\section*{Breakthrough lag of a seasoning film: limits and scaling}

\paragraph{What is held fixed.}
A planar film of constant thickness $h$ covers a fluorinated wall at $x=0$. One mobile fluorine species, of concentration $C(x,t)$, obeys Fick's law with a constant diffusivity $D$. The film starts empty, the wall holds the concentration just inside the film at $C_0$, and the chamber holds the outer face at zero:
\begin{equation}
\partial_t C=D\,\partial_x^2C,\qquad C(x,0)=0,\quad C(0,t)=C_0,\quad C(h,t)=0 .
\end{equation}
The leak is the flux $J=-D\,\partial_xC$ at $x=h$. Its time integral $Q$ is the release per area.

\paragraph{Dimensions leave one variable.}
The five quantities $Q,C_0,D,h,t$ involve amount, length and time, so Buckingham's theorem leaves two dimensionless groups. With $\xi=x/h$ and $u=C/C_0$,
\begin{equation}
\tau=\frac{Dt}{h^2},\qquad Q=C_0h\,q(\tau),\qquad J=\frac{DC_0}{h}\,j(\tau),\qquad j=\frac{dq}{d\tau}.
\end{equation}
Any given fraction of the steady leak is therefore reached at a time proportional to $h^2/D$. The source strength $C_0$ sets the amplitude and enters no time scale.

\paragraph{Where the 6 comes from.}
Take the Laplace transform in $\tau$, with variable $s$ and $p=\sqrt{s}$. The solution is $\hat u=\sinh[p(1-\xi)]/(s\sinh p)$, whence
\begin{equation}
\hat q=\frac{g(s)}{s^2},\qquad g(s)=\frac{p}{\sinh p}=1-\frac{s}{6}+O(s^2).
\end{equation}
The remaining poles lie on the negative real axis and give decaying terms, so the double pole at $s=0$ fixes the late release:
\begin{equation}\label{eq:rule}
q\simeq g(0)\,(\tau-\tau_L),\qquad \tau_L=-\frac{g'(0)}{g(0)} .
\end{equation}
Here $g(0)=1$ and $\tau_L=1/6$, that is,
\begin{equation}\label{eq:line}
Q\simeq J_0\,(t-t_0),\qquad J_0=\frac{DC_0}{h},\qquad t_0=\frac{h^2}{6D}.
\end{equation}
Thickness cuts the steady leak as $1/h$ and delays it as $h^2$. The product $J_0t_0=C_0h/6$ is free of $D$: a change of heater temperature that multiplies $D$ at fixed $C_0$ raises the leak and shortens the lag by the same factor.

The steady profile $u=1-\xi$ stores $C_0h/2$. Adding this to the release shows that the wall has supplied $C_0h(\tau+1/3)$ at late times.

\paragraph{Late times: the line lies below the curve.}
The residues at $s=-n^2\pi^2$ complete the solution:
\begin{equation}\label{eq:late}
q=\tau-\frac16-\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}e^{-n^2\pi^2\tau},\qquad
j=1+2\sum_{n=1}^{\infty}(-1)^ne^{-n^2\pi^2\tau}.
\end{equation}
The series for $q$ alternates with decreasing terms. The excess of $q$ over $\tau-1/6$ is thus positive and smaller than its leading term, $(2/\pi^2)e^{-\pi^2\tau}$. It falls to 1\,\% of $q$ at 2.6 times $t_0$. The lag is an intercept, and release begins before it: at $t=t_0$ the leak has reached 61.7\,\% of $J_0$, and $q$ equals 0.0390.

\paragraph{Early times: no power law.}
Expand $\hat\jmath=1/(p\sinh p)=(2/p)\sum_a e^{-ap}$ over $a=1,3,5,\dots$ and invert term by term:
\begin{equation}\label{eq:early}
j=\frac{2}{\sqrt{\pi\tau}}\sum_a e^{-a^2/4\tau},\qquad
q=\sum_a\left[4\sqrt{\frac{\tau}{\pi}}\,e^{-a^2/4\tau}-2a\,\mathrm{erfc}\frac{a}{2\sqrt\tau}\right].
\end{equation}
For $\tau\ll1$ the large-argument expansion of erfc in the term $a=1$ gives
\begin{equation}\label{eq:small}
q=\frac{8\,\tau^{3/2}}{\sqrt\pi}\,e^{-1/4\tau}\left[1-6\tau+O(\tau^2)\right].
\end{equation}
The release vanishes faster than any power of $t$ as $t\to0$.

\paragraph{Where the regimes meet.}
Define the crossover by equality of the leading exponentials, $e^{-\pi^2\tau}=e^{-1/4\tau}$. This gives $\tau_\times=1/(2\pi)$, or $t_\times=(3/\pi)\,t_0$. There the late form $j\simeq1-2e^{-\pi^2\tau}$ is low by 0.63\,\%, and the first term of $j$ in \eqref{eq:early} is low by 3.5 parts per million.

\paragraph{What extra thickness buys.}
At a fixed service time $t$, differentiating $Q=C_0h\,q(Dt/h^2)$ gives the sensitivity
\begin{equation}
S=\frac{\partial\ln Q}{\partial\ln h}=1-\frac{2\tau j}{q}\simeq
\begin{cases}
-1-\dfrac{1}{3\tau}, & \tau\gg1,\\[2ex]
-\dfrac{1}{2\tau}-2, & \tau\ll1,
\end{cases}
\end{equation}
where the limits follow from \eqref{eq:line}, \eqref{eq:early} and \eqref{eq:small}. The crossover thickness is $h_\times=\sqrt{2\pi Dt}$. Well below it, doubling the film about halves the release. Well above it, the release carries the Gaussian factor $e^{-h^2/4Dt}$.

\paragraph{If the outer face empties slowly.}
This note and the next two each relax one premise. Replace $C(h,t)=0$ by $J=kC(h,t)$, with a removal velocity $k$ and Biot number $B=kh/D$. Then $\hat u$ is proportional to $\cosh[p(1-\xi)]+(B/p)\sinh[p(1-\xi)]$, and $g=B/[\cosh p+(B/p)\sinh p]$. The modes remain those of a Sturm--Liouville problem with positive decay rates, so \eqref{eq:rule} applies. The steady leak and the lag become
\begin{equation}\label{eq:biot}
J_\infty=J_0\,\frac{B}{1+B},\qquad t_L=t_0\,\frac{B+3}{B+1}.
\end{equation}
For $B\gg1$, $J_\infty\simeq J_0(1-1/B)$ and $t_L\simeq t_0(1+2/B)$. For $B\ll1$, $J_\infty\simeq kC_0(1-B)$ and $t_L\simeq3t_0(1-2B/3)$. Below the crossover $h=D/k$ the leak loses its $1/h$ law, while the lag stays between $t_0$ and $3t_0$ for every $B$.

\paragraph{If the film binds fluorine.}
Add a loss term $-\kappa C$ to the diffusion equation, for irreversible binding at sites that do not saturate, and let $\phi=h\sqrt{\kappa/D}$. Now $g=p/\sinh p$ with $p=\sqrt{s+\phi^2}$, which shifts the decaying poles further to the left. Equation \eqref{eq:rule} gives
\begin{equation}\label{eq:bind}
J_\infty=J_0\,\frac{\phi}{\sinh\phi},\qquad t_L=t_0\,\frac{3(\phi\coth\phi-1)}{\phi^2}.
\end{equation}
For $\phi\ll1$, $J_\infty\simeq J_0(1-\phi^2/6)$ and $t_L\simeq t_0(1-\phi^2/15)$, so weak binding lowers the leak and also shortens the lag. For $\phi\gg1$,
\begin{equation}
J_\infty\simeq2C_0\sqrt{\kappa D}\,e^{-\phi}\left(1+e^{-2\phi}\right),\qquad
t_L\simeq\frac{h}{2\sqrt{\kappa D}}\left(1-\frac1\phi\right).
\end{equation}
Beyond the crossover $h=\sqrt{D/\kappa}$ the leak falls exponentially with thickness and the lag grows linearly.

\paragraph{If the wall runs down.}
Let the wall be a well-mixed reservoir holding $M$ per area, initially $M_0$, with $C(0,t)=C_0M/M_0$ and $dM/dt=D\,\partial_xC(0,t)$. The modes $\sin[\lambda(1-\xi)]\,e^{-\lambda^2\tau}$ satisfy this balance when
\begin{equation}\label{eq:source}
\lambda\tan\lambda=\epsilon,\qquad \epsilon=\frac{C_0h}{M_0}.
\end{equation}
The smallest positive root $\lambda_1$ sets the depletion time $t_d=h^2/(D\lambda_1^2)$. Expanding about $\lambda=0$ and $\lambda=\pi/2$ gives
\begin{equation}
t_d\simeq\frac{M_0}{J_0}\left(1+\frac{\epsilon}{3}\right)\quad(\epsilon\ll1),\qquad
t_d\simeq\frac{4h^2}{\pi^2D}\left(1+\frac{2}{\epsilon}\right)\quad(\epsilon\gg1).
\end{equation}
The crossover lies at $h=M_0/C_0$. A constant source requires the fraction drawn, $\epsilon(\tau+1/3)$, to be small. The line \eqref{eq:line} therefore holds in the window $t_0\ll t\ll M_0/J_0$, whose ends have the ratio $6/\epsilon$.

\paragraph{Numbers for a nitride film on a heater.}
Let the model film stand for 500~nm of silicon nitride over a fluorinated heater at constant temperature. Assume a diffusivity of 1~nm$^2$/s and a source concentration of 0.1 atoms per nm$^3$; the results belong to this model and are not data for silicon nitride. The lag is 11.6 hours and the steady leak is 0.720 atoms per nm$^2$ per hour. For a service time of 24 hours, \eqref{eq:late} gives:

\begin{center}
\begin{tabular}{cccccc}
$h$ (nm) & $t_0$ (hours) & $J_0$ (nm$^{-2}$ hour$^{-1}$) & $\tau$ & $Q$ (nm$^{-2}$) & $S$\\
\hline
125 & 0.723 & 2.88 & 5.53 & 67.0 & $-1.06$\\
250 & 2.89 & 1.44 & 1.38 & 30.4 & $-1.27$\\
500 & 11.6 & 0.720 & 0.346 & 9.28 & $-2.48$\\
1000 & 46.3 & 0.360 & 0.0864 & 0.445 & $-7.26$
\end{tabular}
\end{center}

The crossover thickness $h_\times$ is 737~nm. The first doubling in the table divides the release by 2.21; the last, which crosses $h_\times$, divides it by 20.9. In the last row $t<t_0$, so the line \eqref{eq:line} would give a negative release.

The release follows the $1/h$ law of $J_0t$ in thin films, then bends below it and falls steeply beyond $h_\times$. The figure shows $Q$ against $h$ at $t=24$ hours, with $D=1$~nm$^2$/s and $C_0=0.1$~nm$^{-3}$ held fixed and the rows of the table as points. The term $a=1$ of \eqref{eq:early} alone describes the whole bend and falls short only for thin films, where $\tau$ exceeds about 1.

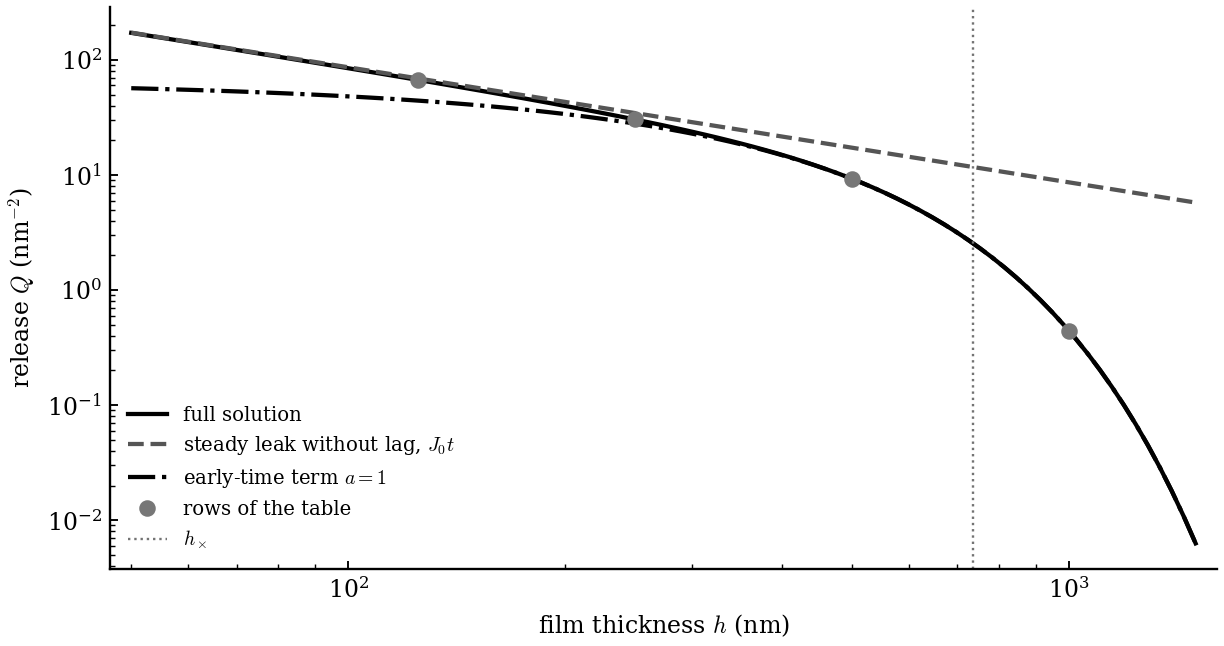

\paragraph{How far the film is from each crossover.}
Apply the three changes one at a time to the 500~nm film.
\begin{itemize}
\item An assumed removal velocity of 0.1~nm/s puts $D/k$ at 10~nm and $B$ at 50. By \eqref{eq:biot} the leak is multiplied by 0.980 and the lag by 1.04.
\item An assumed binding time $1/\kappa$ of 300 hours puts $\sqrt{D/\kappa}$ at 1.04~$\mu$m and $\phi$ at 0.481. By \eqref{eq:bind} the leak is multiplied by 0.962 and the lag by 0.985.
\item An assumed inventory of 1000 atoms per nm$^2$ puts $M_0/C_0$ at 10~$\mu$m and $\epsilon$ at 0.050. By \eqref{eq:source} the depletion time is 58.8 days.
\end{itemize}
The pair of laws $J_\infty\propto1/h$ and $t_L\propto h^2$ holds for $D/k\ll h\ll\min(\sqrt{D/\kappa},\,M_0/C_0)$. The model film lies between these bounds, and neither slow removal nor binding shifts its leak or its lag by as much as 5\,\%.